The manuscript concludes that an electron from the gate enters the oxide trap only after heat has strained the lattice to the crossing point, so that the strain energy there is the activation energy of capture. The figure doesn't establish this. It shows a single-mode model, with rough typical parameters, of a defect in SiO₂ 2 nm from a molybdenum gate.

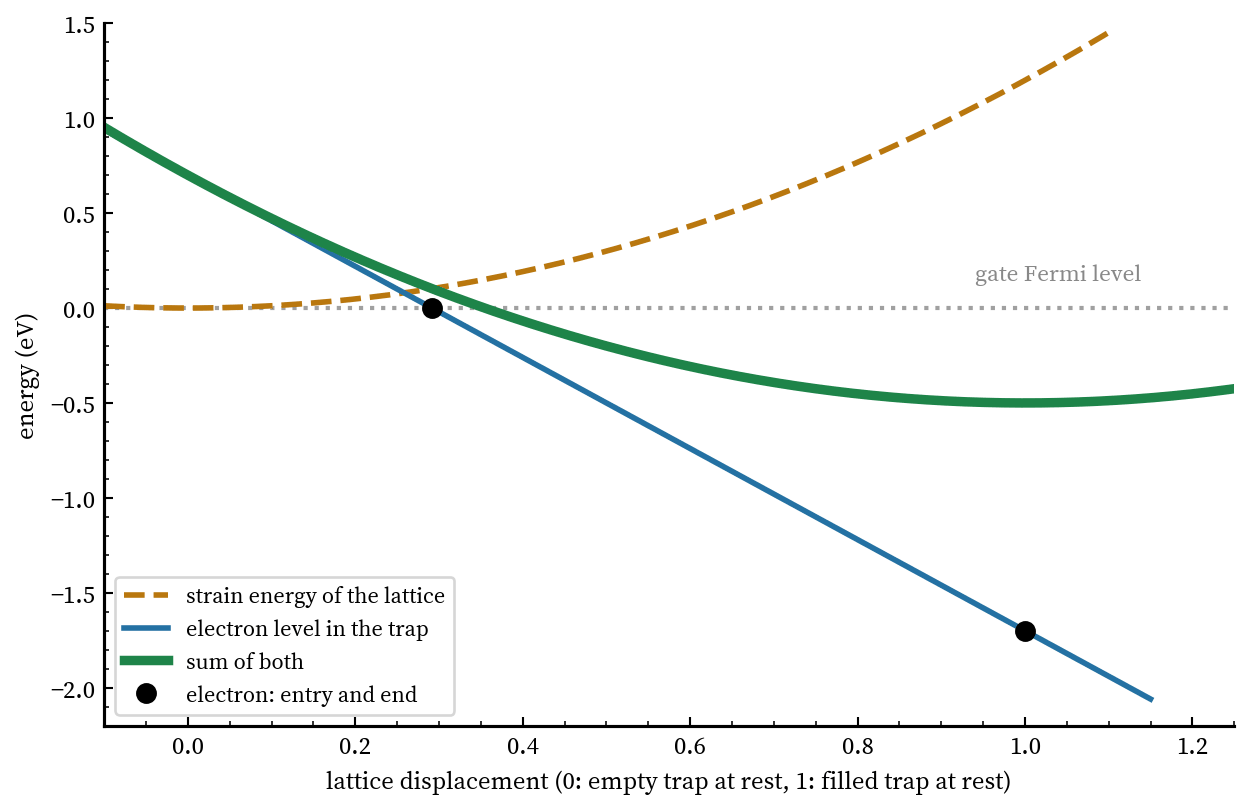

Let me follow the electron to separate what is shown from what is inferred. It waits at the gate Fermi level, the dotted line. With the lattice at rest around the empty trap, the blue level lies well above it. As the lattice distorts, the level sinks, and at the first black dot the electron can enter without changing its energy. The dashed curve directly above that dot gives the strain energy needed; call it $B$. Once the electron is inside, the lattice relaxes towards displacement 1 and the level sinks by a further 1.7 eV, to the second dot. Only about a third of this becomes heat, as the fall of the green curve shows; the rest is stored as strain. I have no objection to this account as a classical path.

The difficulty is the step from $B$ to an activation energy. It assumes that the lattice coordinate moves classically, and the figure can't tell us whether it does. All three curves are fixed by the relaxed trap energy, $-0.5$ eV, and the relaxation energy $S\hbar\omega = 1.2$ eV, where $\hbar\omega$ is the phonon energy and $S$ the Huang–Rhys factor. Only the product enters. A mode with $\hbar\omega = 0.06$ eV and $S = 20$ gives exactly the same drawing as one with 0.02 eV and $S = 60$.

The electron would notice the difference. Let it start 0.02 eV below the Fermi level and let the lattice be at absolute zero, with no heat to supply any strain. The probability weight for leaving $p$ phonons behind is then

$$W_p = e^{-S}\frac{S^p}{p!}.$$

The stiffer mode must take up 8 phonons, with weight $1.3\times10^{-3}$. The softer one must take up 24, with weight $7\times10^{-8}$. Even allowing for its three times denser phonon channels, the softer mode is thousands of times less effective, although not a line in the figure has moved.

For the parameters actually used, $\hbar\omega = 0.06$ eV, the weight of the 8-phonon channel at 300 K is $3.3\times10^{-3}$. Cooling the lattice to absolute zero would therefore leave about 40% of it. A classical lattice would leave nothing: without heat it would rest at displacement 0, with the trap level out of the electron's reach. The weight that survives comes from the quantum spread of the lattice coordinate, whose overlap with the displaced state lets the electron in.

The temperature dependence points the same way. If $B$ were the activation energy in a simple Arrhenius law, warming from 300 to 400 K would multiply the capture rate by

$$\exp\left(9.67\,\frac{B}{\text{eV}}\right).$$

Please insert the height read above the first dot. A calculation that sums over all phonon channels, with tunnelling through the barrier and the gate occupation included, gives a factor of only 1.9, or a mean activation energy of about 0.07 eV over that interval. This lies below the crossing energy, and it should not be expected to stay constant on cooling.

To support a statement about activation, the authors should supply:

1. **The phonon energy and $S$ separately**, stated beside the figure. At 300 K, $\hbar\omega = 0.06$ eV is 2.3 times $kT$, which already puts the classical reading in doubt.
2. **The capture rate against temperature**, continued well below 300 K. Classical activation would keep suppressing capture as the lattice cools; quantum motion of the lattice makes the rate level off at a finite value.
3. **The contribution of each phonon channel to the rate**, so that the reader can see at which energies electrons enter and how much each channel owes to heat.

Without these, the claim should be limited to what the curves support: the first dot marks where a classical lattice would admit an electron from the Fermi level, and the dashed curve gives the strain energy at that point.